Appendix A. The combining rule and the sign of the Hamaker constant across a medium

A.1 Conventions and statement

Body 1 fills the half-space z < 0, body 2 fills z > D, and a liquid, medium 3, fills the gap. The liquid communicates with a reservoir, so the total amount of each material stays fixed when D changes. Let W(D) be the free energy per unit area, measured from its value at infinite separation. Both derivations give W ∝ 1/D², and the Hamaker constant A₁₃₂ is defined by

W = −A₁₃₂/(12πD²),  P = −dW/dD = −A₁₃₂/(6πD³).  (A1)

The pressure P is positive when it pushes the bodies apart. A positive constant therefore means attraction and a negative one repulsion. The middle index names the medium. A constant with two indices, Aᵢⱼ, refers to half-spaces of materials i and j across vacuum, and it is zero if either half-space is itself empty. SI units are used, T is the temperature and k_B is Boltzmann's constant.

The cross terms are geometric means when

Aᵢⱼ = √(AᵢᵢAⱼⱼ)  (A2)

for all three pairs of materials. The result to be derived is that, for additive pair forces or for weakly polarizable continua, (A2) implies the combining rule

A₁₃₂ = (√A₁₁ − √A₃₃)(√A₂₂ − √A₃₃),  (A3)

and that the interaction is then repulsive precisely when

min(A₁₁, A₂₂) < A₃₃ < max(A₁₁, A₂₂).  (A4)

The first derivation sums energies between molecules and uses no permittivity. The second finds the free energy of the electric surface modes of three continua and uses no pair force.

A.2 First derivation: summation of pair energies

The pair energy. Each molecule of material j is taken to be an isotropic harmonic oscillator of angular frequency ωⱼ in its ground state. Its static polarizability is written 4πε₀αⱼ, so that αⱼ is a volume. An oscillator of charge e and mass m has the polarizability e²/(mωⱼ²), and the squared matrix element of its displacement between the ground state and the first excited state is ħ/(2mωⱼ). Each Cartesian component of the dipole moment p therefore has

|⟨1|p|0⟩|² = 2πε₀αⱼħωⱼ.

Two molecules i and j, with moments p and p′, are a distance r apart. With a local z axis along the line joining them, their instantaneous dipole coupling is

V = (p_x p′_x + p_y p′_y − 2p_z p′_z)/(4πε₀r³).

The first-order energy shift vanishes because neither molecule has a mean dipole moment. V connects the ground state to three states, in each of which both oscillators carry one quantum along the same axis. All three lie ħ(ωᵢ + ωⱼ) above the ground state, and the squares of their coefficients in V add up to 1 + 1 + 4 = 6. Second-order perturbation theory then gives the London energy

u(r) = −Cᵢⱼ/r⁶,  Cᵢⱼ = (3/2) ħαᵢαⱼ ωᵢωⱼ/(ωᵢ + ωⱼ).  (A5)

Two half-spaces across vacuum. Let material j have the uniform number density ρⱼ, and let W be the sum of the pair energies, with sums over molecules replaced by integrals. A molecule i at a distance s from a sheet of material j of thickness ds has the energy

−ρⱼCᵢⱼ ds ∫₀^∞ 2πR dR/(R² + s²)³ = −πρⱼCᵢⱼ ds/(2s⁴),

where R is the radial coordinate in the sheet. Integration over s from h to infinity gives −πρⱼCᵢⱼ/(6h³) for a molecule at a height h above a half-space. A layer dh of the other body holds ρᵢ dh molecules per unit area, and integration over h from D to infinity gives W = −πρᵢρⱼCᵢⱼ/(12D²). Comparison with (A1) yields

Aᵢⱼ = π²ρᵢρⱼCᵢⱼ.  (A6)

The medium. Take as a reference state the whole of space filled with the liquid, and regard each body as a modification of that state. In the region of body 1, molecules of kind 3 are removed at the density ρ₃ and molecules of kind 1 are inserted at the density ρ₁. Body 2 is made in the same way. For the moment let both bodies be slabs of fixed finite thickness, so that a rigid shift of either one conserves the amount of liquid.

The total pair energy is quadratic in the densities and so splits into six terms. One is the energy of the reference with itself, two couple a modification to the reference, two couple a modification to itself, and the sixth couples the two modifications to each other. The reference is uniform, so a rigid shift of a body leaves the first five terms unchanged, and they drop out of W. The sixth involves no pair of molecules closer than D. Whatever law replaces (A5) at short range is thus absent from W, provided that its range is less than D.

In the sixth term, inserted molecules count with a positive density and removed molecules with a negative one. Inserted 1 with inserted 2 contributes +ρ₁ρ₂C₁₂. Inserted 1 with the liquid removed for body 2 contributes −ρ₁ρ₃C₁₃, and inserted 2 with the liquid removed for body 1 contributes −ρ₂ρ₃C₂₃. The two removed portions of liquid contribute +ρ₃²C₃₃. All four products multiply the same geometrical integral, which for thick slabs becomes the one that led to (A6). Hence

A₁₃₂ = A₁₂ + A₃₃ − A₁₃ − A₂₃.  (A7)

The cross terms. Setting i = j in (A5) and (A6) gives Aⱼⱼ = (3π²/4) ħωⱼρⱼ²αⱼ². The densities and polarizabilities cancel from the ratio of Aᵢⱼ to √(AᵢᵢAⱼⱼ), which leaves

Aᵢⱼ = gᵢⱼ√(AᵢᵢAⱼⱼ),  gᵢⱼ = 2√(ωᵢωⱼ)/(ωᵢ + ωⱼ).  (A8)

The factor gᵢⱼ is the geometric mean of two frequencies divided by their arithmetic mean. It equals 1 for equal frequencies and is less than 1 otherwise. For these molecules, (A2) is therefore equivalent to a common oscillator frequency. Writing sⱼ = √Aⱼⱼ and inserting (A2) in (A7) gives

A₁₃₂ = s₁s₂ − s₁s₃ − s₂s₃ + s₃² = (s₁ − s₃)(s₂ − s₃),

which is (A3).

The sign. The square root is an increasing function, so the first factor has the sign of A₁₁ − A₃₃ and the second has the sign of A₂₂ − A₃₃. If A₃₃ is below both constants or above both, the factors have the same sign and the bodies attract. If A₃₃ equals either constant, the force vanishes. If A₃₃ lies strictly between them, the factors have opposite signs and the bodies repel. These cases exhaust the possibilities, which proves (A4).

A.3 Second derivation: free energy of the surface modes

The media. Each material is now a homogeneous, isotropic, nonmagnetic continuum without free charges. Its permittivity is local and is a finite sum of undamped oscillator terms,

εⱼ(ω) = 1 + Σₗ cⱼₗ/(1 − ω²/ωⱼₗ²),  cⱼₗ > 0.  (A9)

At an imaginary frequency ω = iξ this function is real and at least 1, and it tends to 1 as ξ → ∞. Vacuum has ε = 1. Retardation is omitted, so the electric field derives from a potential φ. Modes of the bulk contribute a free energy proportional to the fixed total volume of each material and drop out of W. The surface modes remain, and their potential obeys Laplace's equation in each region.

The mode condition. For a wave vector of magnitude q parallel to the interfaces, the potential that decays into both bodies depends on z as

φ = φ₁ exp(qz) for z < 0,
φ = a exp(−qz) + b exp(q(z − D)) for 0 < z < D,
φ = φ₂ exp(−q(z − D)) for z > D.

Both φ and ε ∂φ/∂z are continuous at each interface. With η = exp(−qD), the four conditions are

φ₁ = a + ηb,  ε₁φ₁ = ε₃(ηb − a),
φ₂ = ηa + b,  ε₂φ₂ = ε₃(ηa − b).

Elimination of φ₁ and φ₂ gives a = −Δ₁₃ηb and b = −Δ₂₃ηa, where

Δⱼ₃ = (εⱼ − ε₃)/(εⱼ + ε₃).  (A10)

A nonzero solution exists at the frequencies for which

G(ω, q) = 1 − Δ₁₃Δ₂₃ exp(−2qD) = 0.  (A11)

By (A9), G is a rational function of ω² that tends to 1 at infinite frequency. Its zeros are the mode frequencies νₘ at the separation D. Its poles are the roots of ε₁ + ε₃ = 0 and ε₂ + ε₃ = 0, which are the mode frequencies μₘ of the two isolated interfaces. Zeros and poles are equal in number, and

G(ω, q) = Πₘ (νₘ² − ω²)/(μₘ² − ω²).

A mode whose frequency does not depend on D cancels from this product.

The free energy. In thermal equilibrium a harmonic mode of frequency ν has the free energy k_BT ln[2 sinh(ħν/2k_BT)]. Introduce the Matsubara frequencies ξₙ = 2πn k_BT/ħ. Euler's product sinh x = x Πₙ (1 + x²/(n²π²)), taken over n ≥ 1, gives

sinh(ħνₘ/2k_BT)/sinh(ħμₘ/2k_BT) = (νₘ/μₘ) Πₙ (νₘ² + ξₙ²)/(μₘ² + ξₙ²).

On multiplying over m, the factors νₘ/μₘ combine to √G(0, q), and the factors with a given n combine to G(iξₙ, q). The free energy of the modes with one wave vector, measured from infinite separation, is therefore

F(q) = k_BT Σ′ ln G(iξₙ, q),  (A12)

where Σ′ runs over n = 0, 1, 2, … and gives the term n = 0 half weight.

The number of wave vectors per unit area in the interval dq is q dq/(2π), so W is the integral of F(q) with this weight. At imaginary frequencies the product x = Δ₁₃Δ₂₃ is real and |x| < 1, because each factor is the difference of two positive numbers divided by their sum. The logarithm can thus be expanded and integrated term by term:

∫₀^∞ q ln[1 − x exp(−2qD)] dq = −Σₖ xᵏ/(4k³D²) = −Li₃(x)/(4D²).

Here k runs from 1 to infinity, and Li₃(x) = x + x²/8 + x³/27 + … is the trilogarithm. The result is W = −k_BT Σ′ Li₃(Δ₁₃Δ₂₃)/(8πD²), and comparison with (A1) gives the nonretarded Lifshitz formula

A₁₃₂ = (3/2) k_BT Σ′ Li₃(Δ₁₃Δ₂₃),  (A13)

with all permittivities taken at iξₙ. As T → 0 the spacing 2πk_BT/ħ of the frequencies shrinks to zero and the sum becomes an integral:

A₁₃₂ = (3ħ/4π) ∫₀^∞ Li₃(Δ₁₃Δ₂₃) dξ.  (A14)

Reduction to vacuum quantities. Define the spectrum of material j as Δⱼ = (εⱼ − 1)/(εⱼ + 1) at imaginary frequency. It lies in the range 0 ≤ Δⱼ < 1 and increases with εⱼ. Substitution of εⱼ = (1 + Δⱼ)/(1 − Δⱼ) in (A10) gives

Δⱼ₃ = (Δⱼ − Δ₃)/(1 − ΔⱼΔ₃).  (A15)

With vacuum in the gap, (A13) reads

Aᵢⱼ = (3/2) k_BT Σ′ Li₃(ΔᵢΔⱼ).  (A16)

Now let all three materials be weakly polarizable, Δⱼ ≪ 1, and keep terms of second order in the spectra. The denominator of (A15) is then replaced by 1, and Li₃(x) by x. For two functions u and v of frequency, define

⟨u, v⟩ = (3/2) k_BT Σ′ u(ξₙ)v(ξₙ).

All the weights are positive, so this is a scalar product, and the spectra can be treated as vectors. To second order,

Aᵢⱼ = ⟨Δᵢ, Δⱼ⟩,  A₁₃₂ = ⟨Δ₁ − Δ₃, Δ₂ − Δ₃⟩.  (A17)

The combining rule. According to (A17), √Aⱼⱼ is the length of the vector Δⱼ. The Cauchy–Schwarz inequality gives Aᵢⱼ ≤ √(AᵢᵢAⱼⱼ), and proportionality of the two vectors is necessary and sufficient for equality. Condition (A2) is therefore equivalent to a common shape of the spectra at the frequencies ξₙ,

Δⱼ = dⱼ f(ξ),  f(0) = 1,  (A18)

with amplitudes 0 ≤ dⱼ < 1. Let Sₚ = (3/2) k_BT Σ′ f(ξₙ)ᵖ. Then √Aⱼⱼ = dⱼ√S₂, and

A₁₃₂ = (d₁ − d₃)(d₂ − d₃) S₂ = (√A₁₁ − √A₃₃)(√A₂₂ − √A₃₃),

which is (A3). The three vectors lie on one ray from the origin, at distances √Aⱼⱼ along it. The vectors drawn from point 3 to points 1 and 2 have a negative scalar product when they point in opposite directions, that is, when point 3 lies between the other two. This is (A4).

The sign to all orders. The sign rule also follows from (A13) without the expansion. The representation

Li₃(x) = (x/2) ∫₀^∞ t² dt/(exp(t) − x)

shows that, for |x| < 1, Li₃(x) has the sign of x and increases with x. Suppose that neither body's spectrum crosses that of the medium, meaning that each of the differences Δ₁ − Δ₃ and Δ₂ − Δ₃ has one sign at all ξₙ. Comparing (A16) term by term shows that Aⱼⱼ − A₃₃ has the sign of Δⱼ − Δ₃. The denominator of (A15) is positive, so every term of (A13) has the sign of (Δ₁ − Δ₃)(Δ₂ − Δ₃). Hence

sign A₁₃₂ = sign[(A₁₁ − A₃₃)(A₂₂ − A₃₃)].  (A19)

Spectra of a common shape do not cross, so for them (A4) holds at any amplitudes.

A.4 What each route assumes

Shared premises. Both routes take flat, parallel interfaces of unbounded extent, with each material uniform up to a sharp boundary. Both use the instantaneous Coulomb interaction, and neither contains free charges. W is accordingly the nonretarded van der Waals free energy of smooth half-spaces, and the sign found is the sign of that contribution to the force.

The pair route. The four-term formula (A7) rests on three premises: the energy is a sum over pairs, the pair law is the inverse sixth power with a coefficient unaffected by other molecules, and the densities do not respond to a change of D. The gap must exceed the range of any other pair force. The coefficient (A5) further assumes isotropic oscillators in their ground states, coupled to second order, so that no entropy enters W.

The step from (A7) to (A3) needs the separate premise (A2), which for such oscillators is a common frequency. With unequal frequencies, (A7) and (A8) give

A₁₃₂ = (s₁ − s₃)(s₂ − s₃) + (1 − g₁₃)s₁s₃ + (1 − g₂₃)s₂s₃ − (1 − g₁₂)s₁s₂.  (A20)

The last three terms need not vanish at s₃ = s₁ or s₃ = s₂, so the changes of sign can move away from the ends of the interval (A4). For identical bodies g₁₂ = 1, and (A20) becomes A₁₃₁ = (s₁ − s₃)² + 2(1 − g₁₃)s₁s₃. This is non-negative for any frequencies, so identical bodies do not repel.

The mode route. Formula (A13) assumes a linear, local response of the form (A9) and thermal equilibrium. It assumes neither additivity nor low density, and it holds at any temperature for which the permittivities are given. Its terms are non-negative for identical bodies, so these again do not repel. The product (A3) requires two further premises, weak polarizability and the common shape (A18). The sign rule (A4) requires less: it is enough that neither body's spectrum crosses that of the medium.

The error due to the premise of weak polarizability follows from the next order. For a common shape, expansion of (A13), (A15) and (A16) gives

A₁₃₂ = (d₁ − d₃)(d₂ − d₃){S₂ + [d₃(d₁ + d₂) + (d₁ − d₃)(d₂ − d₃)/8]S₄ + …},
√Aⱼⱼ = √S₂ [dⱼ + dⱼ³S₄/(16S₂) + …].

Let A_rule denote the right side of (A3), evaluated with the full vacuum constants (A16). Each of its two factors equals

√S₂ (dⱼ − d₃)[1 + (dⱼ² + dⱼd₃ + d₃²)S₄/(16S₂) + …].

For d₃ different from d₁ and d₂, division gives

A₁₃₂/A_rule = 1 + [13d₃(d₁ + d₂) − (d₁ − d₂)²] S₄/(16S₂) + O(d⁴).  (A21)

The relative error of the combining rule is thus of second order in the amplitudes.

Where the routes meet. For the molecules of Section A.2, to first order in the density, εⱼ − 1 = 4πρⱼαⱼ/(1 + ξ²/ωⱼ²) and Δⱼ = (εⱼ − 1)/2. The frequency integral needed in the limit T → 0 is

∫₀^∞ dξ/[(1 + ξ²/ωᵢ²)(1 + ξ²/ωⱼ²)] = (π/2) ωᵢωⱼ/(ωᵢ + ωⱼ).

With it, (A17) gives Aᵢⱼ = (3π²/2) ħρᵢρⱼαᵢαⱼ ωᵢωⱼ/(ωᵢ + ωⱼ), which is (A6) with the coefficient (A5). Multiplying out the second scalar product in (A17) gives (A7). The pair route is therefore the dilute, zero-temperature limit of the mode route, and gᵢⱼ is the cosine of the angle between two spectra.

A.5 The premises in a model of oxide and silicon across a liquid

A silica surface facing a silicon wafer across water is represented by a model oxide (1), a model semiconductor (2) and a model liquid (3). Each has one electronic oscillator, εⱼ(iξ) = 1 + (κⱼ − 1)/(1 + ξ²/ωⱼ²), where κⱼ is the permittivity well below the oscillator frequency. Its spectrum is

Δⱼ = dⱼ/(1 + ξ²/Ωⱼ²),  dⱼ = (κⱼ − 1)/(κⱼ + 1),  Ωⱼ = ωⱼ√((κⱼ + 1)/2).  (A22)

The semiconductor is given the static dielectric constant of silicon, κ₂ = 11.7 (compiled value, Ioffe Institute). The values κ₁ = 2.1 and κ₃ = 1.8 are assumed, as are all the frequencies, so the results belong to the model and not to the real materials. The amplitudes are d₁ = 0.355, d₂ = 0.843 and d₃ = 0.286.

In case I all three materials have the assumed energy ħΩ = 14 eV, so (A18) holds. In case II the liquid keeps this value, while the assumed energies of the solids are ħΩ₁ = 16 eV and ħΩ₂ = 10 eV. The constants are evaluated in the zero-temperature form (A14), with these parameters held fixed.

The liquid has A₃₃ = 3.46 × 10⁻²⁰ J in both cases. In case I, A₁₁ = 5.35 × 10⁻²⁰ J and A₂₂ = 3.19 × 10⁻¹⁹ J. In case II, A₁₁ = 6.11 × 10⁻²⁰ J and A₂₂ = 2.28 × 10⁻¹⁹ J. The table compares the combining rule with the full formula for five pairs of half-spaces across the liquid.

Half-spaces | Case | A_rule (J) | Full formula (A14) (J)
oxide, semiconductor | I | 1.72 × 10⁻²⁰ | 2.07 × 10⁻²⁰
oxide, semiconductor | II | 1.79 × 10⁻²⁰ | 1.91 × 10⁻²⁰
oxide, oxide | I | 2.06 × 10⁻²¹ | 2.30 × 10⁻²¹
oxide, oxide | II | 3.76 × 10⁻²¹ | 4.31 × 10⁻²¹
semiconductor, semiconductor | I | 1.44 × 10⁻¹⁹ | 1.94 × 10⁻¹⁹
semiconductor, semiconductor | II | 8.49 × 10⁻²⁰ | 1.24 × 10⁻¹⁹
oxide, vacuum | I | −8.44 × 10⁻²¹ | −8.86 × 10⁻²¹
oxide, vacuum | II | −1.14 × 10⁻²⁰ | −1.18 × 10⁻²⁰
semiconductor, vacuum | I | −7.04 × 10⁻²⁰ | −7.82 × 10⁻²⁰
semiconductor, vacuum | II | −5.42 × 10⁻²⁰ | −5.90 × 10⁻²⁰

The signs agree in every row, as (A19) requires. By (A22), 1/Δⱼ is linear in ξ², so a solid's spectrum lies above the liquid's at all frequencies if dⱼ > d₃ and dⱼΩⱼ² > d₃Ω₃². Both solids meet these conditions in both cases. The oxide and the semiconductor therefore attract: in case II at D = 2 nm, (A1) gives W = −0.127 mJ/m² and P = −127 kPa. When one solid is replaced by vacuum, A₃₃ lies between zero and the constant of the remaining solid. The Hamaker constant is then negative, and the free energy of the liquid film falls as the film thickens.

Weak polarizability. Case I isolates this premise, because its spectra share the shape f = 1/(1 + ξ²/Ω²). The integrals of f² and f⁴ over ξ/Ω are π/4 and 5π/32, so S₄/S₂ = 5/8 at zero temperature. For the oxide facing the semiconductor, the full ratio A₁₃₂/A_rule is 1.20, and (A21) without its remainder gives 1.16. Multiplying all three amplitudes by 0.05 brings the full ratio to 1.00041.

Spectra that cross. In case II, raise κ₃ to an assumed 2.2 at fixed Ω₃. The liquid's spectrum stays below the semiconductor's, but it now crosses the oxide's at ħξ = 7.64 eV. The integrand of (A14) is negative below this energy and positive above it. The liquid has A₃₃ = 5.98 × 10⁻²⁰ J, which is still below both A₁₁ and A₂₂, so the rule predicts attraction, with A_rule = 6.24 × 10⁻²² J. The full formula gives A₁₃₂ = −1.56 × 10⁻²¹ J, a repulsion. Without a premise on the spectra, the order of the three vacuum constants thus does not determine the sign.

The Hamaker constant A₁₃₂ of the oxide and the semiconductor is plotted against κ₃, with the solids as in case II and ħΩ₃ held at 14 eV. The combining rule gives repulsion exactly where A₃₃ lies between A₁₁ and A₂₂, while the full formula gives it over a wider interval. The marked value κ₃ = 2.2 falls in the narrow range at the lower end where the full constant is already negative and the rule is still positive.

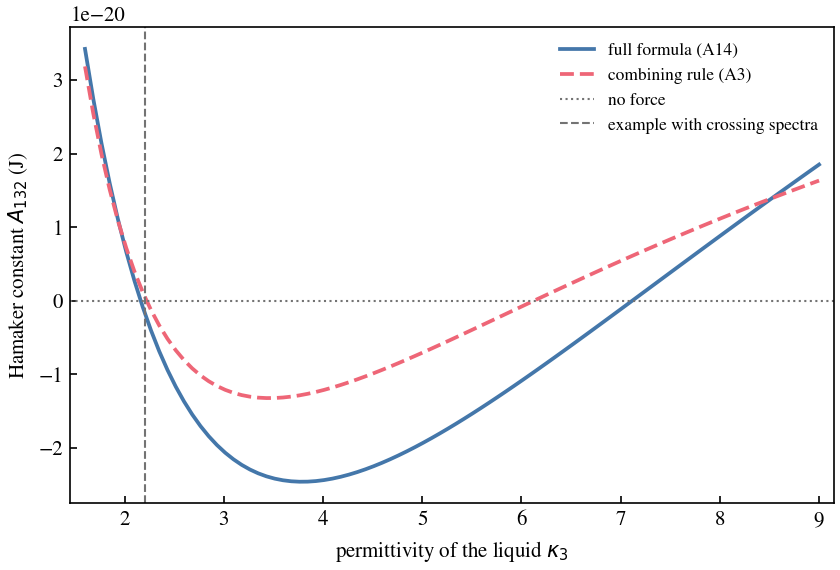

Slow polarization. Return to the original case II at T = 300 K, and add one slow oscillator each to the oxide and the liquid, raising their static permittivities to the assumed values 4 and 80. In the limit where the added frequencies are far below ξ₁, the terms of (A13) with n ≥ 1 are unchanged. The term n = 0, which is (3/4) k_BT Li₃(Δ₁₃Δ₂₃) at zero frequency, rises from 1.76 × 10⁻²² J to 2.32 × 10⁻²¹ J. The liquid's spectrum now lies above those of both solids at n = 0 and below both at every other n. The factors Δ₁₃ and Δ₂₃ change sign together, so every term of (A13) is positive and the model oxide and semiconductor still attract across the liquid.